Primitive kinetic-energy estimator and its variance

Conventions

Problems 1 to 7 treat one Cartesian coordinate q of a nucleus of mass m. Its Hamiltonian is Ĥ = K̂ + V̂, with K̂ = p̂²/(2m) and V̂ = V(q̂). The nucleus is in canonical equilibrium at temperature T, with β = 1/(k_B T) and Z = Tr exp(−βĤ). Nuclei are treated as distinguishable. The potential is continuous, bounded below and independent of m, and it confines the nucleus strongly enough for all traces and integrals below to be finite. The free particle gets its own convention in Problem 4.

Angle brackets denote normalised thermal averages, and Var(X) = ⟨X²⟩ − ⟨X⟩². Derivatives with respect to m are taken with β and the function V(q) held fixed.

Problem 1. Kinetic energy from a mass derivative

Express the mean kinetic energy K = ⟨K̂⟩ through ln Z.

Solution. The mass enters Ĥ through K̂, so ∂Ĥ/∂m = −K̂/m. Since K̂ and V̂ need not commute, we differentiate the exponential with Duhamel's formula:

∂exp(−βĤ)/∂m = −∫ dτ exp[−(β − τ)Ĥ] (∂Ĥ/∂m) exp(−τĤ),

where τ runs from 0 to β. Under the trace, cyclic permutation joins the two exponentials, and the integrand no longer depends on τ. Hence ∂Z/∂m = (β/m) Tr[K̂ exp(−βĤ)]. Dividing by Z gives

K = (m/β) ∂ln Z/∂m.   (1)

Problem 2. The ring polymer

Split exp(−βĤ) into P factors and write the resulting partition function as an integral over P positions.

Solution. Define

Z_P = Tr{[exp(−βK̂/P) exp(−βV̂/P)]^P}.

By the Trotter product formula, Z_P tends to Z as P → ∞. Insert a complete set of position states between successive factors. The potential factor is diagonal in these states. The kinetic factor is a Gaussian integral over momentum:

⟨q|exp(−βK̂/P)|q′⟩ = ∫ dp/(2πħ) exp[−βp²/(2mP) + ip(q − q′)/ħ] = (a/π)^(1/2) exp[−a(q − q′)²],

with a = mP/(2βħ²). The trace closes the chain of positions, so q_(P+1) = q_1. Multiplying the P factors gives

Z_P = ∫ dq_1 … dq_P w,   w = (a/π)^(P/2) exp(−A − U),   (2)

A = a Σ_j (q_j − q_(j+1))²,   U = (β/P) Σ_j V(q_j),

where j runs from 1 to P. The normalised weight w/Z_P is the classical Boltzmann distribution, at temperature T, of a ring of P beads. Neighbouring beads are joined by springs of force constant mP/(β²ħ²), and each bead feels the potential V/P. The spring energy of the ring is A/β. From here on, averages of functions of the bead positions are taken with this distribution.

Problem 3. The primitive estimator

Define the P-bead kinetic energy by K_P = (m/β) ∂ln Z_P/∂m, following Eq. (1). Find a function of the bead positions whose average is K_P.

Solution. The mass appears in w through a, which is proportional to m. The operator m ∂/∂m therefore turns the logarithm of the prefactor into P/2, turns A into A, and turns U into zero:

m ∂ln w/∂m = P/2 − A.   (3)

Differentiating Eq. (2) under the integral gives m ∂ln Z_P/∂m = ⟨P/2 − A⟩. Thus K_P = ⟨K_prim⟩, where

K_prim = (P/2 − A)/β = P/(2β) − [mP/(2β²ħ²)] Σ_j (q_j − q_(j+1))².   (4)

This is the primitive estimator for one degree of freedom: a constant minus the spring energy of the ring. The potential does not appear in it and acts on its average through the distribution of the beads. For P = 1 the sum vanishes, and K_prim takes the classical equipartition value 1/(2β).

The constant in Eq. (4) does not fluctuate, so the variance of the estimator is

σ_P² = Var(K_prim) = Var(A)/β².   (5)

Problem 4. Mean and variance for a free particle

Set V = 0 and restrict the centroid of the ring, (1/P) Σ_j q_j, to an interval of finite length so that the weight can be normalised. Find K_P, σ_P² and the probability that K_prim is negative.

Solution. On a closed ring,

Σ_j (q_j − q_(j+1))² = Σ_j q_j (2q_j − q_(j−1) − q_(j+1)).

Substituting q_j = exp(2πijk/P) into the bracket shows that these waves are eigenvectors of the quadratic form, with eigenvalues

λ_k = 2 − 2cos(2πk/P) = 4 sin²(πk/P),   k = 0, …, P − 1.

Their real and imaginary parts supply a real orthonormal basis. Calling the coordinates in this basis ξ_k, we have

A = a Σ_k λ_k ξ_k².   (6)

The coordinate ξ_0 is √P times the centroid. Because λ_0 = 0, it drops out of A, and the length of the interval drops out of every average of A. The other P − 1 coordinates, the internal modes, are independent Gaussian variables.

For a weight exp(−bξ²) with b > 0, the Gaussian moments are ⟨ξ²⟩ = 1/(2b) and ⟨ξ⁴⟩ = 3/(4b²), so

⟨ξ²⟩ = 1/(2b),   Var(ξ²) = 1/(2b²).   (7)

Here b = aλ_k, so each internal mode contributes 1/2 to the mean of A and 1/2 to its variance. Means add, and so do the variances of independent variables. Therefore ⟨A⟩ = Var(A) = (P − 1)/2, and Eqs. (4) and (5) give

K_P = 1/(2β),   σ_P² = (P − 1)/(2β²).   (8)

The mean does not depend on P, because the P − 1 internal modes cancel all but one of the P terms 1/(2β) in the constant. Their fluctuations do not cancel, and the variance grows linearly with P. The relative spread is σ_P/K_P = √(2(P − 1)).

For P ≥ 2, A is half the sum of the squares of P − 1 independent standard normal variables. It therefore has the gamma density A^((P−3)/2) exp(−A)/Γ((P − 1)/2). The estimator is negative when A exceeds P/2, which happens with probability

Prob(K_prim < 0) = Γ((P − 1)/2, P/2)/Γ((P − 1)/2),   (9)

where the numerator is the upper incomplete gamma function. For P = 16 this probability is 38.2 percent. Discarding the negative values would raise the average above 1/(2β), so they have to be kept.

Problem 5. The variance in a general potential

Express σ_P² through K_P and its mass derivative, for any potential allowed by the conventions.

Solution. Write K_P = ∫ dq_1 … dq_P K_prim w/Z_P and apply m ∂/∂m. Three factors depend on the mass. By Eq. (4), the estimator gives m ∂K_prim/∂m = −A/β. By Eq. (3), the weight gives m ∂w/∂m = βK_prim w. The normalisation gives m ∂Z_P/∂m = βK_P Z_P. Together,

m ∂K_P/∂m = −⟨A⟩/β + β⟨K_prim²⟩ − βK_P².

The last two terms are βσ_P², and the average of Eq. (4) gives ⟨A⟩/β = P/(2β) − K_P. Solving for the variance,

σ_P² = P/(2β²) − K_P/β + (m/β) ∂K_P/∂m.   (10)

For the free particle K_P = 1/(2β) does not depend on m, and Eq. (10) returns Eq. (8). For any potential in which K_P and m ∂K_P/∂m stay bounded as P grows, the variance is P/(2β²) plus a bounded term. Under this condition the coefficient of the linear growth depends on the temperature and is independent of the mass and the potential.

Problem 6. The harmonic oscillator at finite P

Take V = gq²/2 with a fixed force constant g, and define ω = √(g/m) and u = βħω. Find K_P and σ_P², first as sums over ring modes and then in closed form.

Solution. The change to ring modes is orthogonal, so Σ_j q_j² = Σ_k ξ_k². Since βmω²/(2P) = au²/P², the exponent of the weight is

A + U = a Σ_k (λ_k + u²/P²) ξ_k².

All P modes are now independent Gaussian variables, with b = a(λ_k + u²/P²) in Eq. (7). Let f_k be the fraction of the stiffness of mode k that comes from the springs:

f_k = λ_k/(λ_k + u²/P²).

By Eqs. (6) and (7), mode k contributes f_k/2 to the mean of A and f_k²/2 to its variance. Hence

K_P = [1/(2β)] Σ_k (1 − f_k),   σ_P² = [1/(2β²)] Σ_k f_k².   (11)

We have f_0 = 0 and 0 < f_k < 1 for the internal modes. For P ≥ 2 the oscillator therefore has a larger mean and a smaller variance than the free particle.

For the closed form, carry out the Gaussian integrals in Eq. (2). The powers of a cancel, leaving Z_P = Π_k (λ_k + u²/P²)^(−1/2). Define y > 0 by

sinh y = u/(2P),

so that λ_k + u²/P² = 2cosh(2y) − 2cos(2πk/P). Take the squared modulus of the factorisation z^P − 1 = Π_k [z − exp(2πik/P)] at z = exp(2y), and divide by z^P. This shows that Π_k (λ_k + u²/P²) = 4 sinh²(Py), so

Z_P = 1/[2 sinh(Py)].

At fixed g, u is proportional to m^(−1/2), and m ∂/∂m = −(u/2) ∂/∂u. With dy/du = 1/(2P cosh y), the definition of K_P gives

βK_P = u coth(Py)/(4 cosh y).   (12)

The logarithmic derivative of this expression is

u ∂ln(βK_P)/∂u = 1/cosh²y − u/[cosh y sinh(2Py)].

Inserting it into Eq. (10) gives

β²σ_P² = P/2 − βK_P {1 + 1/(2cosh²y) − u/[2 cosh y sinh(2Py)]}.   (13)

Problem 7. Bias against noise

For the oscillator, expand the mean and the variance for large P at fixed u. Then find how many beads and how many independent configurations are needed for a relative accuracy ε.

Solution. Expanding the definition of y gives

Py = u/2 − u³/(48P²) + O(P⁻⁴),   1/cosh y = 1 − u²/(8P²) + O(P⁻⁴).

Thus Z_P tends to 1/[2 sinh(u/2)], which is the sum of Boltzmann factors over the levels ħω(n + 1/2), n = 0, 1, 2, …. Equation (12) tends to

K = (ħω/4) coth(u/2),   (14)

which is also the result of applying Eq. (1) to that sum. To the next order, coth(Py) = coth(u/2) + u³/[48P² sinh²(u/2)]. Multiplying the two expansions gives

K_P = K [1 − B/P² + O(P⁻⁴)],   B = (u²/8) [1 − u/(3 sinh u)].   (15)

Because u < sinh u, B is positive, and K_P approaches K from below. The same limit in Eq. (13) gives

β²σ_P² = P/2 − (3u/8) coth(u/2) + u²/[16 sinh²(u/2)] + O(P⁻²).   (16)

This is the linear growth with a bounded offset found in Problem 5.

The average of K_prim over M independent configurations has the standard error σ_P/√M. Its bias, K_P − K, does not depend on M. Require the size of the bias and the standard error each to equal εK. To leading order in small ε, Eqs. (15) and (16) give

P = √(B/ε),   M = P/[2(βKε)²].

The number of bead positions to be generated is then PM = B/[2(βK)²ε³]. Two powers of 1/ε come from averaging. The remaining power comes from the factor P², in which one P counts the beads and the other is the growth of the variance.

Problem 8. From one oscillator to a crystal

Consider N atoms of equal mass m with a potential energy that is a positive definite quadratic form in their 3N displacements. Give every atom a ring of P beads. Find the mean and variance of the estimator per atom, defined as the sum of Eq. (4) over all 3N coordinates divided by N. Relate the mean to the length of the links between beads.

Solution. An orthogonal transformation of the displacements turns the potential into 3N independent oscillators, with frequencies ω_n. Apply the same transformation to every bead. The total spring energy is a sum of squared distances with one common coefficient, because the masses are equal, so it keeps its form. The weight then factorises, and the summed estimator becomes a sum of 3N independent estimators of the kind solved in Problem 6.

Write avg[X] for the average of a quantity X over the 3N frequencies. The estimator per atom has the mean

K_at = 3 avg[K_P]   (17)

and the variance s²/N, where

s² = 3 avg[σ_P²] ≤ 3(P − 1)/(2β²).   (18)

The bound follows from Eq. (11). When all frequencies are equal, the atoms are independent, and s is the standard deviation of the estimator of a single atom.

With M independent configurations of the whole crystal, the standard error of K_at is s/√(NM). A relative standard error ε therefore takes

M = s²/(Nε²K_at²).   (19)

Let ℓ² be the mean squared distance in three dimensions between neighbouring beads, averaged over links and atoms. Each atom has P links, so the average of Eq. (4) gives

K_at = 3P/(2β) − mP²ℓ²/(2β²ħ²).   (20)

Problem 9. A carbon atom in diamond

Take T = 300 K, P = 16 and m = 12.011 amu. Assume harmonic forces and, in turn, two model spectra.

In the Einstein model, every mode has the transverse optical wavenumber of diamond, ν̃ = 1332 cm⁻¹ (compiled value, arXiv:cond-mat/0412643). The angular frequency is ω = 2πcν̃, with c the speed of light.

In the Debye model, the frequencies have the normalised density 3ω²/ω_D³ up to ω_D = k_B Θ_D/ħ. The Debye temperature of diamond is Θ_D = 2250 K (compiled value, Råsander 2015).

Both compiled values are listed without a temperature and are assumed to hold at T. Find K_at, its shortfall from the limit P → ∞, s and ℓ for these two models, and compare them with a free atom.

Solution. The thermal energy is 1/β = 25.9 meV. For the free atom, Eq. (8) gives a mean of 12.9 meV and a standard deviation of 70.8 meV for each coordinate.

In the Einstein model ħω = 165 meV, so u = 6.39 and y = 0.198. Equations (12) and (13) give βK_P = 1.57 and β²σ_P² = 5.69, against the free values 1/2 and 7.5. For each coordinate the mean is 40.6 meV and the standard deviation is 61.7 meV.

In the Debye model put x = ω/ω_D and u_D = Θ_D/T = 7.50. The frequency average becomes

avg[X] = 3 ∫₀¹ x² X(u_D x) dx.

Numerical integration of Eqs. (12) and (13) gives avg[βK_P] = 1.40 and avg[β²σ_P²] = 5.96.

Equations (17), (18) and (20) now give the values per atom, and the average of Eq. (14) gives the limit P → ∞. The shortfall is the difference between that limit and K_at, divided by the limit.

Quantity | Free atom | Einstein model | Debye model
K_at at P = 16 (meV) | 38.8 | 121.9 | 108.8
K_at for P → ∞ (meV) | 38.8 | 124.3 | 110.8
Shortfall (percent) | 0 | 1.92 | 1.74
s (meV) | 122.6 | 106.8 | 109.3
ℓ (Å) | 0.0486 | 0.0450 | 0.0456

The potential shortens the links, which by Eq. (20) raises the kinetic energy. In the Debye model K_at is 2.81 times the classical value 3/(2β). It is the difference between the constant 3P/(2β) = 620.4 meV and a mean spring energy of 511.6 meV. A relative error in ℓ² is therefore magnified by a factor of 4.7 in K_at.

The free-particle formula, which needs no knowledge of the spectrum, overestimates s by 15 percent in the Einstein model and by 12 percent in the Debye model.

Problem 10. Sampling the diamond model

Take N = 216 atoms and assume that their frequency averages are those of the Debye model of Problem 9. How many independent configurations give a relative standard error ε = 0.1 percent at P = 16? How many beads bring the shortfall below the same ε, and how many configurations are then needed?

Solution. At P = 16 the ratio s/K_at is 1.00, so s is about as large as the mean. Equation (19) gives M = 4670.

Averaging Eq. (15) over the spectrum shows that the shortfall is B_D/P² to leading order, with B_D = avg[KB]/avg[K] = 4.60. The first whole number above √(B_D/ε) is P = 68. Evaluating Eqs. (12), (13) and (17) to (19) at this and three smaller bead numbers gives:

P | K_at (meV) | Shortfall (percent) | s (meV) | M
8 | 103.7 | 6.40 | 65.2 | 1830
16 | 108.8 | 1.74 | 109.3 | 4670
32 | 110.3 | 0.445 | 167.0 | 1.06 × 10⁴
68 | 110.6 | 0.0992 | 252.9 | 2.42 × 10⁴

Going from P = 16 to P = 32 divides the shortfall by about four and more than doubles the variance s²/N. The last row meets the target for the shortfall and takes 22 times as many bead positions as the row with P = 16.

The bead number P trades bias for noise, as the figure shows for the Debye model at 300 K, with N = 216 atoms and M held at the 2.42 × 10⁴ configurations of the last row. The shortfall falls and approaches its leading order B_D/P², while the relative standard error s/(K_at√(NM)) rises, as √P for large P. The two meet at the target ε = 0.1 percent near P = 68, beyond which the noise is the larger error.

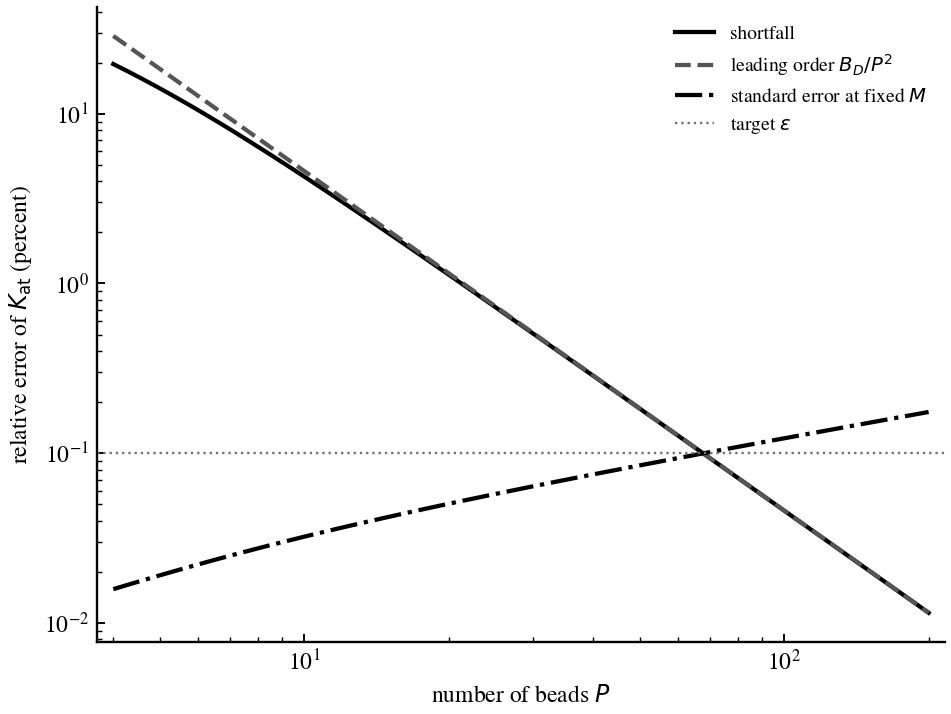

For a carbon atom in the Debye model of diamond at 300 K, the primitive estimator with P = 16 thus has the mean 108.8 meV. With 4670 independent configurations of 216 atoms its standard error is 0.11 meV. This is smaller than the 1.9 meV by which the mean lies below the model's quantum kinetic energy of 110.8 meV.